An atom's projector, a Gaussian of width $\lambda$, has to be overlapped with an orbital, here a plane wave of wave number $k$ in one dimension. The orbital is stored only at points a distance $H$ apart. "Direct" sums the product over those points. "Linear" and "cubic" first interpolate the orbital onto a finer grid and sum there. Colour marks the cheapest method whose calculated error, a root mean square over atom positions relative to the exact overlap, stays within 1 %. Cost rises from direct to linear to cubic.

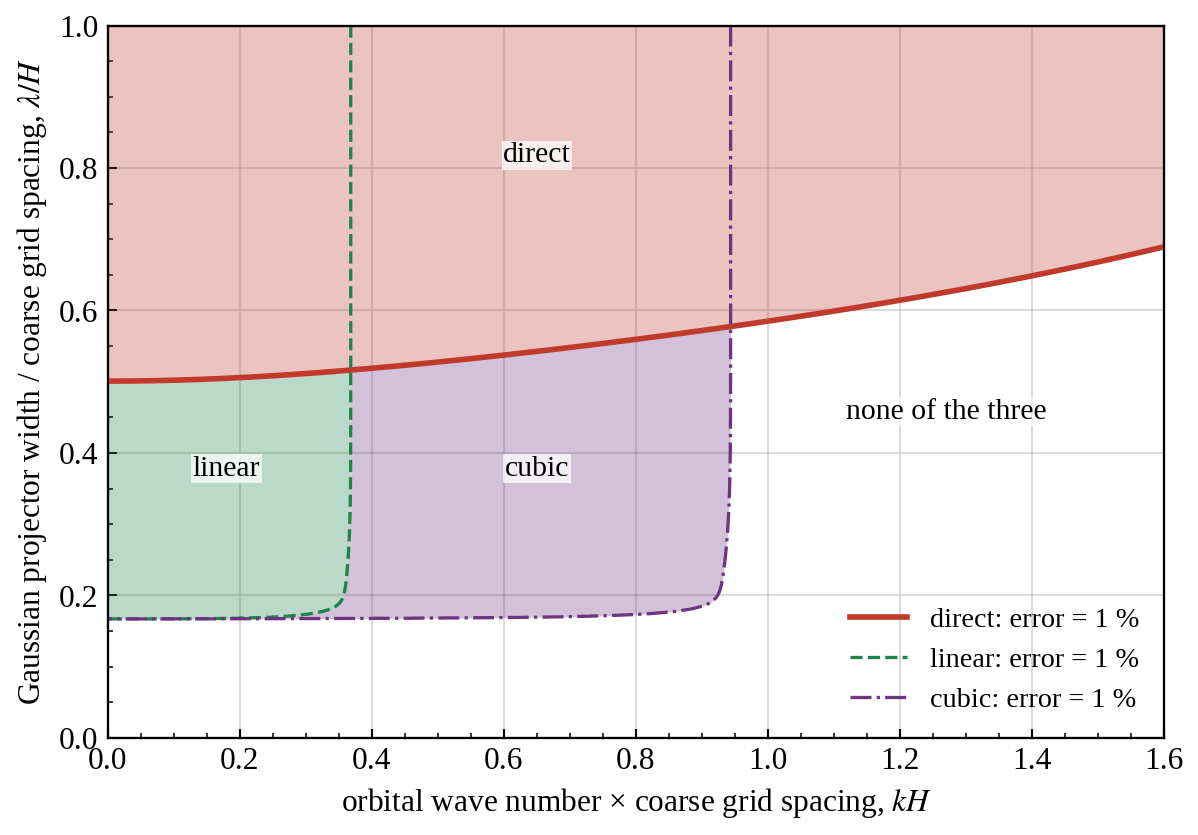

**Task.** Three faults draw the boundaries. Match each to the rising curve, the upright walls or the shared floor:

- **A.** The fine points are too far apart for the projector.
- **B.** Interpolation weakens the orbital's wave.
- **C.** The coarse points cannot tell the orbital from a much shorter wave.

Then find how many fine spacings fit into $H$.

**Reasoning**

*The walls are B.* An upright line means that the projector's width has no say. Straight chords cut the crests off a wave, and the fraction lost depends on $kH$ alone. Cubic pieces follow the crests better, so their wall stands further right. Dividing $2\pi$ by a wall's position gives the coarse points needed per wavelength: about 17 for linear. Do the same for cubic to see what the extra cost buys.

*The rising curve is C.* On the coarse points, waves $k$ and $k-2\pi/H$ have identical values. A wide projector hardly responds to the second, shorter wave; a narrow one does. As $k$ grows, that false wave becomes longer, and the projector must be wider to ignore it.

*The floor is A.* It is the same for both interpolations, so the kind of interpolation cannot be its cause. At the left edge the orbital is constant and interpolation is exact. There the direct sum and the fine sum obey one rule: the width must be at least about half the spacing of the grid being summed. Divide the red curve's height at that edge by the floor's height, and you have the number of fine spacings in $H$, call it $n$.

**Check.** For long waves, linear interpolation loses the fraction $(kH)^2(1-1/n^2)/12$. Put in your $n$, set the loss to 0.01, and you should land on the dashed wall.

**Which method, then?** Below the red curve, linear is the economical choice for slowly varying orbitals and cubic for faster ones. Above the curve direct wins, and to the right of both walls it is the only one of the three that works: there, interpolating costs more and spoils a good answer.

A finer second grid would not rescue linear. As $n\to\infty$ the floor sinks to zero, but the loss grows to $(kH)^2/12$, and the dashed wall moves slightly *left*, to $kH=\sqrt{0.12}\approx0.35$.